## Setting and statement

I take two identical, nonmagnetic metal half-spaces in thermal equilibrium at temperature $T$, separated by a vacuum gap of width $a$. In SI units and with time dependence $e^{-i\omega t}$, their local permittivity is

$$\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)}.$$

The Drude model (D) has $\gamma>0$. The plasma model (P) has $\gamma=0$, set before any other limit is taken. Neither $\omega_p$ nor $a$ depends on $T$. At low temperature I compare two laws for the relaxation rate: a *clean* metal, $\gamma\propto T^n$ with $n>1$, and a metal with a constant *residual* rate $\gamma=\gamma_0>0$.

The free energy $F$ and entropy $S$ are per unit area and denote the interaction parts, which vanish as $a\to\infty$. I define the zero-temperature entropy as the slope

$$S(0)=-\lim_{T\to0}\frac{F(T)-F(0)}{T},$$

with the temperature dependence of $\gamma$ included in $F(T)$. By l'Hôpital's rule this equals the limit of $-dF/dT$ whenever that limit exists. The Nernst theorem requires the entropy at $T=0$ to be independent of $a$, which here means $S(0)=0$.

With $k$ the wave number along the plates, I abbreviate

$$\delta=\frac{c}{\omega_p},\qquad \sinh\beta=k\delta,\qquad \tau=\frac{4\pi a k_BT}{\hbar c},\qquad s_a=\frac{\zeta(3)k_B}{16\pi a^2},$$

$$g=-\frac{4a^2}{\zeta(3)}\int_0^\infty k\,dk\,\ln\left(1-e^{-2ka-4\beta}\right).\tag{1}$$

I shall derive twice that in the classical limit $\tau\to\infty$

$$F_D\simeq-s_aT,\qquad F_P\simeq-(1+g)\,s_aT,\tag{2}$$

and that at zero temperature

$$S_D(0)=-g\,s_a\quad\text{(clean)},\qquad S_D(0)=0\quad\text{(residual)}.\tag{3}$$

Both routes end on the same two integrals, so I evaluate these first. Expanding the logarithm gives

$$\int_0^\infty k\,dk\,\ln\left(1-e^{-2ka}\right)=-\sum_{j\ge1}\frac{1}{4a^2j^3}=-\frac{\zeta(3)}{4a^2}.\tag{4}$$

Since $\beta>0$, comparison of (1) with (4) shows that $0<g<1$. For small $d=\delta/a$ I put $y=2ka$, so that the exponent in (1) is $2ka+4\beta=(1+2d)y-d^3y^3/12+\dots$ The linear term rescales (4) by $(1+2d)^{-2}$. The cubic term adds $d^3/[12\zeta(3)]$ times $\int_0^\infty y^4dy/(e^y-1)=24\zeta(5)$. Hence

$$g=1-4\frac{\delta}{a}+12\frac{\delta^2}{a^2}-\left(32-\frac{2\zeta(5)}{\zeta(3)}\right)\frac{\delta^3}{a^3}+\dots\tag{5}$$

The classical ratio $F_D/F_P=1/(1+g)$ therefore tends to one half as $\delta/a\to0$, and the clean result in (3) reads

$$S_D(0)=-\frac{\zeta(3)k_B}{16\pi a^2}\left[1-4\frac{\delta}{a}+12\frac{\delta^2}{a^2}+O\!\left(\frac{\delta^3}{a^3}\right)\right].$$

## Route 1: the sum over imaginary frequencies

I start from the Lifshitz formula for local media in equilibrium,

$$F=k_BT\sum_{l\ge0}{}'\,\Phi(\xi_l),\qquad \Phi(\xi)=\frac1{2\pi}\int_{\xi/c}^\infty q\,dq\sum_{p}\ln\left(1-r_p^2e^{-2qa}\right).\tag{6}$$

Here $\xi_l=2\pi lk_BT/\hbar$, the prime halves the term $l=0$, $q^2=k^2+\xi^2/c^2$, and $p$ runs over the polarisations TE and TM. I write the Fresnel coefficients at $\omega=i\xi$ as

$$r_p=\frac{1-t_p}{1+t_p},\qquad t_{\rm TE}=\frac Kq,\qquad t_{\rm TM}=\frac{K}{\varepsilon q},$$

$$K^2=q^2+\frac{w}{\delta^2},\qquad \varepsilon=1+\frac{w\,\omega_p^2}{\xi^2},\qquad w=\frac{\xi}{\xi+\gamma}.$$

All dependence on $\gamma$ sits in $w$, and the plasma model is $w=1$. By $\Phi(0)$ I mean the limit $\xi\to0$ at fixed $\gamma$. Because $r_p^2\le1$, the integrand is dominated by that of (4), and I may take this limit under the integral.

### The zero-frequency term

In both models $\varepsilon\to\infty$ while $K$ stays finite, so $r_{\rm TM}\to1$. By (4), the TM part of the term $l=0$ is $-s_aT$.

In the Drude model $w\to0$, so $K\to q$ and $r_{\rm TE}\to0$, however small the positive $\gamma$ is. The TE part vanishes.

In the plasma model $q\to k$ and $K\to\delta^{-1}\cosh\beta$, so that

$$r_{\rm TE}\to\frac{\sinh\beta-\cosh\beta}{\sinh\beta+\cosh\beta}=-e^{-2\beta}.$$

By (1), the TE part is then $-g\,s_aT$.

### High temperature

Replacing $r_p^2$ by one bounds each remaining term:

$$|\Phi(\xi_l)|\le\frac{1}{4\pi a^2}\left[l\tau\,\mathrm{Li}_2\!\left(e^{-l\tau}\right)+\mathrm{Li}_3\!\left(e^{-l\tau}\right)\right],$$

where $\mathrm{Li}_\nu(z)=\sum_{j\ge1}z^j/j^\nu$. Relative to $s_aT$, the terms $l\ge1$ add up to $O(\tau e^{-\tau})$ for any $\gamma$. The term $l=0$ survives, and it gives (2).

### Low temperature at fixed relaxation rate

Let $\gamma$ be constant, either zero or $\gamma_0$. Then $\Phi$ does not depend on $T$, and (6) is a trapezoidal sum of step $\xi_1$ for $F(0)=(\hbar/2\pi)\int_0^\infty\Phi\,d\xi$. The first-order Euler–Maclaurin formula gives

$$\frac{F(T)-F(0)}{k_BT}=\int_0^\infty\left(\left\{\frac{\xi}{\xi_1}\right\}-\frac12\right)\Phi'(\xi)\,d\xi,\tag{7}$$

where the braces denote the fractional part. This requires $\Phi$ to be continuous at zero, which it is at fixed $\gamma$, and $\Phi'$ to be integrable.

To show integrability I hold $q$ fixed and raise $\xi$ from $0$ to $cq$. Then $K$ does not decrease and $\varepsilon$ decreases, so both $t_p$ are monotonic. Neither crosses one, because $q^2\le K^2\le\varepsilon q^2$. Each logarithm in (6) is thus monotonic and changes by at most $|\ln(1-e^{-2qa})|$. The moving lower limit of the integral contributes at most as much again. With two polarisations and (4),

$$\int_0^\infty|\Phi'|\,d\xi\le\frac{\zeta(3)}{2\pi a^2}.$$

The sawtooth in (7) is bounded and has zero mean, and its period $\xi_1$ shrinks to zero with $T$. By the Riemann–Lebesgue lemma for periodic functions the integral tends to zero. So $S(0)=0$ for the plasma model and for the Drude model with a residual rate.

### Low temperature in the clean metal

Now $\Phi$ changes with $T$, so I compare the two models term by term:

$$F_D=F_P+g\,s_aT+R,\qquad R=k_BT\sum_{l\ge1}\left[\Phi_D(\xi_l)-\Phi_P(\xi_l)\right].\tag{8}$$

The middle term removes the zero-frequency TE part, which the Drude model lacks. To bound $R$ I use

$$\left|\frac{\partial r_p^2}{\partial\ln t_p}\right|=\frac{4|r_p|\,t_p}{(1+t_p)^2}\le1,$$

$$\frac{\partial\ln t_{\rm TE}}{\partial\ln w}=\frac{w}{2\delta^2K^2},\qquad \frac{\partial\ln t_{\rm TM}}{\partial\ln w}=\frac{w}{2\delta^2K^2}-\frac{\varepsilon-1}{\varepsilon}.$$

The last two derivatives are at most one in magnitude. Therefore

$$\left|\frac{\partial\Phi}{\partial\ln w}\right|\le B(\xi)=\frac1\pi\int_{\xi/c}^\infty\frac{q\,dq}{e^{2qa}-1}\le\frac{\pi}{24a^2}.$$

Between the two models $\ln w$ changes by $\ln(1+\gamma/\xi_l)\le\gamma/\xi_l$, which gives

$$|R|\le\frac{\hbar\gamma}{2\pi}\sum_{l\ge1}\frac{B(\xi_l)}{l}.$$

Since $B(\xi_l)$ falls exponentially once $l\tau>1$, the sum grows no faster than $\ln(1/\tau)$. Thus $R/T\to0$ provided that

$$\frac{\gamma(T)}{T}\ln\frac1\tau\to0,\tag{9}$$

and the clean law meets this condition. Equation (8) now shows that $F_D(0)=F_P(0)$. The plasma term has zero slope by (7), and $R$ has zero slope by (9). The middle term remains and gives $S_D(0)=-g\,s_a$, which completes (3).

### Numbers for a model metal

I take a model contact metal at $T$ = 300 K, with assumed values $\hbar\omega_p$ = 9 eV and $\hbar\gamma$ = 35 meV, so that $\delta$ = 21.9 nm. The table evaluates (1) and (6) numerically for this model. Its last column is the entropy that the model retains if it is cooled under the clean law.

| $a$ (nm) | $\tau$ | $g$ | $-F_D/s_aT$ | $-F_P/s_aT$ | $F_D/F_P$ | $S_D(0)$ (J K⁻¹ m⁻²) |
|---|---|---|---|---|---|---|
| 700 | 1.15 | 0.886 | 4.69 | 5.61 | 0.836 | −5.97 × 10⁻¹³ |
| 2000 | 3.29 | 0.958 | 1.52 | 2.48 | 0.613 | −7.90 × 10⁻¹⁴ |
| 7000 | 11.5 | 0.988 | 1.00 | 1.99 | 0.503 | −6.65 × 10⁻¹⁵ |

At the widest gap $s_aT$ = 2.02 × 10⁻¹² J/m², and both free energies agree with (2) to better than one part in a thousand.

By (3), the entropy that the clean metal retains at $T=0$ is $-g\,s_a$, and I plot its magnitude in units of $s_a$ against the gap width at fixed $\delta$ = 21.9 nm. The integral (1) rises towards one as the gap widens, so $S_D(0)$ approaches $-s_a$, whereas a residual rate gives zero at every width. The series (5), cut after the first or the second order in $\delta/a$, follows the integral at wide gaps and falls below or above it, respectively, once $a$ is only several times $\delta$.

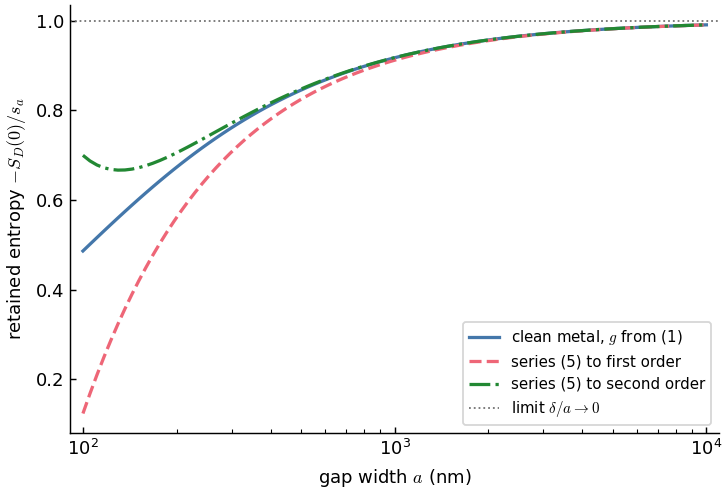

## Route 2: a configuration integral and a count of eddy currents

Here I use neither (6) nor reflection coefficients. I model the metal as a fluid of electrons of density $n_e$ and mass $m_e$, making small displacements against a fixed positive background, with $\omega_p^2=n_ee^2/\epsilon_0m_e$. Friction comes from a bath of oscillators attached by springs to the displacement field.

### The classical partition function

In the Coulomb gauge the Hamiltonian has four parts: the kinetic energy with density $(\mathbf p+n_ee\mathbf A)^2/2n_em_e$, the bath, the free transverse field, and the Coulomb energy. In the classical phase-space integral I shift the momentum density $\mathbf p$ by $n_ee\mathbf A$ and each bath coordinate by the local displacement. Both shifts have unit Jacobian. The transverse field and the bath then decouple and give factors independent of $a$; for the field this is the Bohr–van Leeuwen theorem. The dependence on $a$ is left in the Coulomb energy.

Displacements that carry no charge do not enter that energy. A bulk charge, together with the surface charge that screens it, produces no potential on or outside its plate. I absorb this screening charge by a further shift of the surface variables. What couples across the gap is then the pair of surface charge amplitudes $\sigma_1,\sigma_2$ at each wave vector, with energy per area

$$U=\frac{|\sigma_1|^2+|\sigma_2|^2+2e^{-ka}\,\mathrm{Re}\,\sigma_1\sigma_2^*}{4\epsilon_0k}.$$

Relative to infinite separation, this quadratic form has determinant $1-e^{-2ka}$. The Gaussian integral contributes $k_BT/2$ times its logarithm per wave vector, so by (4)

$$F_D=\frac{k_BT}{2}\int\frac{d^2k}{(2\pi)^2}\ln\left(1-e^{-2ka}\right)=-s_aT.\tag{10}$$

This is the first half of (2), for any $\gamma>0$.

### The eddy-current spectrum

Besides oscillating modes, the Drude fluid has current patterns that decay as $e^{-\lambda t}$. Its equation of motion is $\dot{\mathbf J}+\gamma\mathbf J=\epsilon_0\omega_p^2\mathbf E$. For a TE pattern $\mathbf E=-\dot{\mathbf A}=\lambda\mathbf A$, so

$$\mu_0\mathbf J=\frac{\lambda}{\delta^2(\gamma-\lambda)}\,\mathbf A .$$

I drop the displacement current for these modes, so that $-\nabla^2\mathbf A=\mu_0\mathbf J$. Under this premise a TM pattern has no magnetic field in the gap, and its decay rate is independent of $a$.

Let $z$ be the normal coordinate, measured from the middle of the gap. In the gap a TE amplitude is $\cosh kz$ or $\sinh kz$. At depth $s$ in the metal it is proportional to $\cos(\kappa s-\varphi)$, with $k^2+\kappa^2=\lambda/[\delta^2(\gamma-\lambda)]$. Writing $\kappa=k\tan\theta$, I find

$$\lambda=\gamma\,\frac{\sinh^2\beta}{\sinh^2\beta+\cos^2\theta},\qquad 0<\theta<\frac\pi2.\tag{11}$$

Every rate lies below $\gamma$ and is proportional to it. Continuity of the logarithmic derivative at the surface gives, for even and odd modes,

$$\kappa\tan\varphi_e=k\tanh\frac{ka}2,\qquad \kappa\tan\varphi_o=k\coth\frac{ka}2 .$$

Both right-hand sides are positive, so no solution that decays into the metal can be matched. Both phases tend to $\varphi_\infty=\pi/2-\theta$ as $a\to\infty$, and

$$\varphi_{e,o}-\varphi_\infty=\arg\left(1\mp e^{-ka}e^{2i\theta}\right).$$

To count modes I impose $A=0$ at a large depth $L$, so that $\kappa L-\varphi$ is an odd multiple of $\pi/2$. The number of modes below a given $\theta$, less its value at infinite separation, is

$$N(\theta)=-\frac{\varphi_e+\varphi_o-2\varphi_\infty}{\pi}=\frac1\pi\sum_{j\ge1}\frac{e^{-2jka}}{j}\sin4j\theta.\tag{12}$$

It vanishes at both ends of the interval: changing $a$ redistributes the rates and conserves the number of modes. It also obeys $|N|\le\pi^{-1}\arcsin e^{-2ka}\le e^{-2ka}/2$.

### Free energy of the eddy currents

A mode at $\omega=-i\lambda$ has the response denominator $\lambda-i\omega$. I take as a premise the phase-shift rule that it counts as $\pi^{-1}\arctan(\omega/\lambda)$ harmonic oscillators below the real frequency $\omega$. With a fixed cutoff $\Lambda$ on the zero-point energy, its free energy is

$$f=\frac{\hbar\lambda}{4\pi}\ln\left(1+\frac{\Lambda^2}{\lambda^2}\right)+k_BT\int_0^\infty\frac{d\omega}{\pi}\,\frac{\lambda}{\omega^2+\lambda^2}\ln\left(1-e^{-\hbar\omega/k_BT}\right).$$

I call the second term $f_T$ and set $x=\hbar\lambda/2\pi k_BT$ and $v=\hbar\omega/2\pi k_BT$. Integrating by parts in $v$ and then differentiating gives

$$\frac{\partial f_T}{\partial\ln\lambda}=k_BT\,M(x),\qquad M(x)=\int_0^\infty\frac{2xv\,dv}{(x^2+v^2)\left(e^{2\pi v}-1\right)}.$$

From $e^{2\pi v}-1>2\pi v$ it follows that $0<M<1/2$. Rescaling $v$ by $x$ shows that $M\to1/2$ as $x\to0$, the classical limit. Dropping $v^2$ beside $x^2$ shows that $M<1/(12x)$, so the mode freezes out as $x\to\infty$.

I sum $f_T$ over the modes and integrate by parts in $\theta$. The boundary terms vanish with $N$, leaving the thermal free energy of the eddy currents,

$$F_e=-k_BT\int_0^\infty\frac{k\,dk}{2\pi}\int_0^{\pi/2}N(\theta)\,M(x)\,\frac{\partial\ln\lambda}{\partial\theta}\,d\theta.\tag{13}$$

The derivative in (13) is positive, independent of $\gamma$, and integrates to $\ln(1+1/k^2\delta^2)$. Together with the bounds on $N$ and $M$, this supplies an integrable majorant, so I may take limits inside.

The zero-point terms are summed in the same way. For a residual rate their sum is independent of $T$. For the clean law it is $O(\gamma\ln(\Lambda/\gamma))$, because $\lambda<\gamma$, and this vanishes faster than $T$. In neither case does it contribute to $S(0)$.

### The limits

With a residual rate, $x\to\infty$ for every mode as $T\to0$. Then $M\to0$ and $F_e/T\to0$.

With the clean law, $x<\hbar\gamma/2\pi k_BT\to0$ for every mode. The eddy currents become classical on cooling, and $M\to1/2$. To do the remaining integral I expand the logarithmic derivative of (11):

$$\frac{\partial\ln\lambda}{\partial\theta}=\frac{2\sin2\theta}{\cosh2\beta+\cos2\theta}=4\sum_{m\ge1}(-1)^{m+1}e^{-2m\beta}\sin2m\theta .$$

The sines are orthogonal on $(0,\pi/2)$, each with squared norm $\pi/4$. Multiplication by (12) selects $m=2j$:

$$\int_0^{\pi/2}N\,\frac{\partial\ln\lambda}{\partial\theta}\,d\theta=-\sum_{j\ge1}\frac{e^{-2jka-4j\beta}}{j}=\ln\left(1-e^{-2ka-4\beta}\right).$$

Inserting this in (13) and using (1), I obtain

$$F_e\simeq+g\,s_aT\qquad\text{for}\quad\frac{\hbar\gamma}{k_BT}\to0.\tag{14}$$

I take as a further premise that the oscillating modes freeze out, in the sense that their share of $F(T)-F(0)$ vanishes faster than $T$. Then $S_D(0)=-\lim F_e/T$, which is $-g\,s_a$ for the clean metal and zero for a residual rate. This is (3).

For the plasma value I return to the classical regime and let $\gamma\to0$ at fixed $T$. The total stays at (10), and the eddy currents contribute (14). I identify the plasma model with the oscillating modes that remain in this limit. Their free energy is the difference,

$$F_P=-s_aT-g\,s_aT=-(1+g)\,s_aT,$$

which is the second half of (2).

## What each route assumes

**Both routes** assume thermal equilibrium, plane half-spaces, and a local linear response with one rate $\gamma$ at all frequencies and wave numbers. The plates are made infinitely wide and thick before $T\to0$, and $\gamma(T)$ enters the free energy as a parameter. The series (5) needs $\delta\ll a$, whereas (2) and (3) hold with the integral (1) for any $\delta/a$.

**Route 1** assumes the Lifshitz formula, with its zero-frequency term defined as the limit $\xi\to0$ at fixed $\gamma$. It keeps retardation and both polarisations, and it bounds the terms it discards. It needs $\tau\gg1$ for (2). For the clean result it needs condition (9), which asks $\gamma/T$ to vanish faster than the inverse logarithm; every power $n>1$ does so.

**Route 2** assumes the fluid and bath Hamiltonian, and classical statistics for (10). For the eddy currents it drops the displacement current, which corresponds to $\gamma\ll c/a$ and $\gamma\ll\omega_p$, and it adopts the phase-shift rule with a fixed cutoff. It also assumes that the oscillating modes carry no entropy at $T=0$ and go over into those of the plasma model as $\gamma\to0$. Route 1 uses none of these premises, and its total $S(0)$ equals the eddy-current entropy of Route 2 under both laws for $\gamma$.

Under the clean law the ratio $\hbar\gamma/k_BT$ tends to zero as $T\to0$, $S_D(0)$ depends on $a$, and the Nernst theorem is violated. With a residual rate the ratio diverges, and the Drude model satisfies the theorem while keeping the classical limit $-\zeta(3)k_BT/16\pi a^2$.